# Index and absorption of a silicon nitride phase shifter from one phase and one transmittance

Dear colleague,

The phase and transmittance of your shifter together fix one complex number, and the film has one complex refractive index. The inversion is therefore a single complex equation. Below I derive it with all internal reflections included, solve it for a set of readings, and carry the reading errors through to the result.

## Premises and readings

Light of vacuum wavelength $\lambda$ arrives at normal incidence from the substrate (medium 1), crosses the film (medium 2, thickness $d$) and leaves into air (medium 3, index 1). The time factor is $e^{-i\omega t}$, so the film index is $N=n+ik$ with $k\ge 0$ for absorption, and a positive phase is a delay. Film and open area are each treated as laterally uniform. The same wave reaches both from within the substrate, and nothing returns from the substrate's far side.

The following readings are made up for this exercise and rounded as data are. The uncertainties are standard uncertainties, taken as independent, and they include the rounding.

| Quantity | Value | Uncertainty |
|---|---|---|
| wavelength $\lambda$ | 193 nm | taken as fixed |
| film thickness $d$ | 60 nm | 0.2 nm |
| intensity transmittance relative to the open area, $T$ | 0.162 | 0.002 |
| phase relative to the open area, $\Phi$ | 174.7° | 0.5° |

The substrate is given an assumed real index $n_1=$ 1.56. The values of $n$ and $k$ found below belong to this model film. They are not reference values for silicon nitride.

## The amplitude ratio

Write $u=2\pi d/\lambda$ and $\beta=Nu$. The Fresnel coefficients for the electric field are

$$r_{12}=\frac{n_1-N}{n_1+N},\quad r_{23}=\frac{N-1}{N+1},\quad t_{12}=\frac{2n_1}{n_1+N},\quad t_{23}=\frac{2N}{N+1},\quad t_{13}=\frac{2n_1}{n_1+1}.$$

The wave that crosses the film once leaves with amplitude $t_{12}t_{23}e^{i\beta}$. Each further round trip multiplies it by $r_{23}r_{21}e^{2i\beta}$, and $r_{21}=-r_{12}$. Since $n>0$ and $n_1>0$, both reflection coefficients have modulus below 1. Since $k\ge0$, so does the round-trip factor. The geometric series converges to

$$t_{\rm film}=\frac{t_{12}t_{23}e^{i\beta}}{1+r_{12}r_{23}e^{2i\beta}}.$$

In the open area the wave crosses the substrate surface and then an air path of the same length $d$, which gives $t_{\rm open}=t_{13}e^{iu}$. Let $\rho=t_{\rm film}/t_{\rm open}$. Its argument is the phase you measure:

$$\Phi=\frac{2\pi(n-1)d}{\lambda}+\arg\frac{t_{12}t_{23}}{1+r_{12}r_{23}e^{2i\beta}}-\arg t_{13}\pmod{2\pi}.$$

Here $\arg t_{13}=0$, because $n_1$ is real and positive. The transmittance is $T=|\rho|^2$.

For the inversion a more compact form helps. Inserting the coefficients and multiplying numerator and denominator by $e^{-i\beta}$ turns the denominator of $t_{\rm film}$ into

$$(n_1+N)(N+1)e^{-i\beta}+(n_1-N)(N-1)e^{i\beta}=2N(n_1+1)\cos\beta-2i(n_1+N^2)\sin\beta,$$

with numerator $4n_1N$. Dividing by $t_{\rm open}$ gives

$$\rho=\frac{e^{-iu}}{D(N)},\qquad D(N)=\cos Nu-iq\sin Nu,\qquad q=\frac{N+n_1/N}{n_1+1}.$$

## Solving for the index

The readings say $\rho=\sqrt T\,e^{i\Phi}$, with $\Phi$ in radians. The equation to solve is thus

$$D(N)=c,\qquad c=\frac{e^{-i(\Phi+u)}}{\sqrt T}.$$

**A starting value.** If the interface factors and internal reflections are dropped, $\rho$ becomes $e^{i(N-1)u}$. Taking the logarithm gives

$$N_0=1+\frac{\Phi}{u}-\frac{i\ln T}{2u}.$$

**Refinement.** Newton's method for a holomorphic function reads

$$N_{j+1}=N_j-\frac{D(N_j)-c}{D'(N_j)},$$

$$D'(N)=-(u+iq')\sin Nu-iuq\cos Nu,\qquad q'=\frac{1-n_1/N^2}{n_1+1}.$$

The steps are:

| Step | $n$ | $k$ |
|---|---|---|
| 0 | 2.56098 | 0.46591 |
| 1 | 2.59514 | 0.40296 |
| 2 | 2.60026 | 0.40053 |
| 3 | 2.60028 | 0.40055 |

As an independent check, I put the last row into the boundary conditions for the electric field and its derivative at both film surfaces. These are four linear equations for the reflected wave, the two waves in the film and the transmitted wave. Their solution returns a transmittance of 0.1620 and a phase of 174.70°, in agreement with the readings.

**Is there a second solution?** A phase is known modulo $2\pi$, so the question needs an answer. I restrict the search to the rectangle $3/2<n<7/2$, $0<k<1$. There $D$ is holomorphic, and the argument principle gives the number of solutions, counted with multiplicity, as

$$\frac{1}{2\pi i}\oint\frac{D'(N)}{D(N)-c}\,dN,$$

taken counterclockwise around the edge. Numerical integration along the four sides gives 1.000. The rectangle therefore holds one solution, the one in the table.

## How the reading errors carry through

Take the logarithm of the ratio: $\ln\rho=\tfrac12\ln T+i\Phi$ from the readings, and $\ln\rho=-iu-\ln D$ from the model. Small changes of the two sides must match:

$$\frac{\delta T}{2T}+i\,\delta\Phi=L\,\delta N+M\,\delta u.$$

The two derivatives are

$$L=\frac{\partial\ln\rho}{\partial N}=-\frac{D'}{D},\qquad M=\frac{\partial\ln\rho}{\partial u}=-i+\frac{N(\sin\beta+iq\cos\beta)}{D}.$$

With $\delta u=u\,\delta d/d$, the change of the inferred index is, to first order,

$$\delta N=\frac1L\left(\frac{\delta T}{2T}+i\,\delta\Phi-\frac{Mu}{d}\,\delta d\right).$$

Its real part is $\delta n$ and its imaginary part is $\delta k$.

This formula has a simple geometry. A relative amplitude error $\delta T/(2T)$ and a phase error $\delta\Phi$ of the same size move $N$ by the same distance in the complex plane, in perpendicular directions. The factor $i$ makes them perpendicular, and the common factor $1/L$ makes the distances equal. In the limit without interface effects, $L=iu$. A phase error then goes into $n$ as $\delta\Phi/u$, and a transmittance error goes into $k$ as $-\delta T/(2Tu)$. The interface terms turn and stretch this pattern, and $L$ contains both effects.

For your readings, raising each quantity by one standard uncertainty moves the result as follows:

| Raised quantity | Change of $n$ | Change of $k$ |
|---|---|---|
| transmittance $T$ | -0.00012 | -0.00326 |
| phase $\Phi$ | 0.00461 | -0.00017 |
| thickness $d$ | -0.00541 | -0.00075 |

Call the complex entries of the three rows $e_j$. Because the errors are independent, their variances add:

$$\sigma_n^2=\sum_j(\mathrm{Re}\,e_j)^2,\qquad \sigma_k^2=\sum_j(\mathrm{Im}\,e_j)^2,\qquad \mathrm{cov}(n,k)=\sum_j\mathrm{Re}\,e_j\,\mathrm{Im}\,e_j.$$

The inferred parameters are therefore

$$n=2.600\pm0.007,\qquad k=0.401\pm0.003,$$

with correlation coefficient 0.15. Keep the correlation if you use both numbers to predict another film.

**Testing the linear step.** I raised all three readings together by one standard uncertainty and solved the full equation again. The index moved by -0.00091 in $n$ and -0.00414 in $k$. The linear formula predicts -0.00091 and -0.00418. In the complex plane the two shifts differ by less than one twentieth of the predicted shift.

**The assumed substrate index.** This input is not a reading, so I keep it out of the error sum and state its effect separately. In $D$ it enters through $q$, and

$$\frac{\partial q}{\partial n_1}=\frac{1/N-N}{(n_1+1)^2}.$$

At fixed readings this gives

$$\delta N=-\frac{K}{L}\,\delta n_1,\qquad K=\frac{\partial\ln\rho}{\partial n_1}=\frac{i\sin\beta\,(1/N-N)}{(n_1+1)^2D}.$$

An assumed increase of $n_1$ by 0.01 changes $n$ by -0.00020 and $k$ by 0.00092. If you replace my substrate index by your own, these coefficients give the first-order correction.

## What the reflections change in the answer

The starting value $N_0$ is what you would report if you assigned the whole phase and the whole attenuation to propagation through the film. It differs from the full solution by -0.039 in $n$ and 0.065 in $k$. Each difference exceeds three of the corresponding standard uncertainties.

The reason can be read from the phase formula. At the inferred index the propagation term $2\pi(n-1)d/\lambda$ equals 179.1°, and the interface term contributes -4.4°. Their sum is the measured phase. Leaving out the negative interface term forces $n$ down to make up the difference. For $k$, the interfaces and internal reflections, evaluated at the inferred complex index, multiply the single-pass factor $e^{-2ku}$ by 0.775. Leaving out this multiplier makes $e^{-2ku}$ account for the whole attenuation and pushes $k$ up.

Why does a single-pass model need a larger $k$ to match the same reading? The plot shows the transmittance relative to the open area against film thickness at $\lambda=$ 193 nm: the full model with $n_1=$ 1.56 and the inferred index $n=$ 2.600, $k=$ 0.401, and the single-pass factor $e^{-2ku}$ with the inferred $k$ and with the starting value $k=$ 0.466. The full curve passes through your reading, while the single-pass line with the same $k$ runs above it and comes down to the reading only with the steeper slope of the starting value.

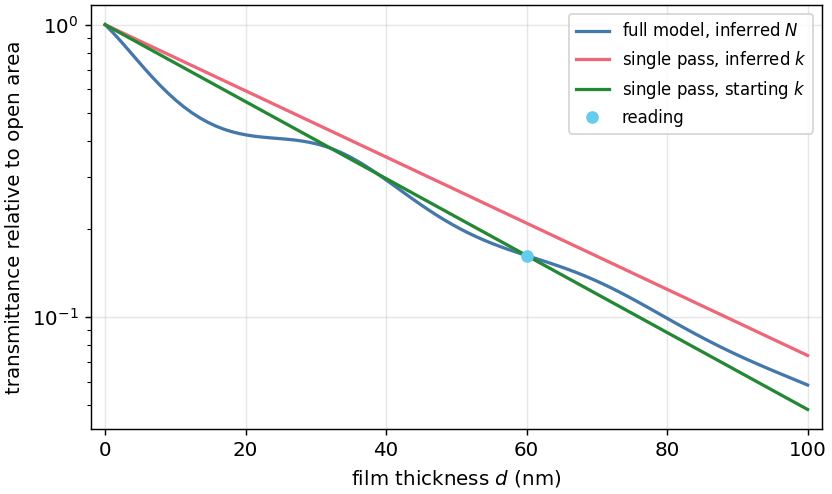

For these readings, then, the interface terms belong in the fit: the shift they cause is larger than the measurement can hide.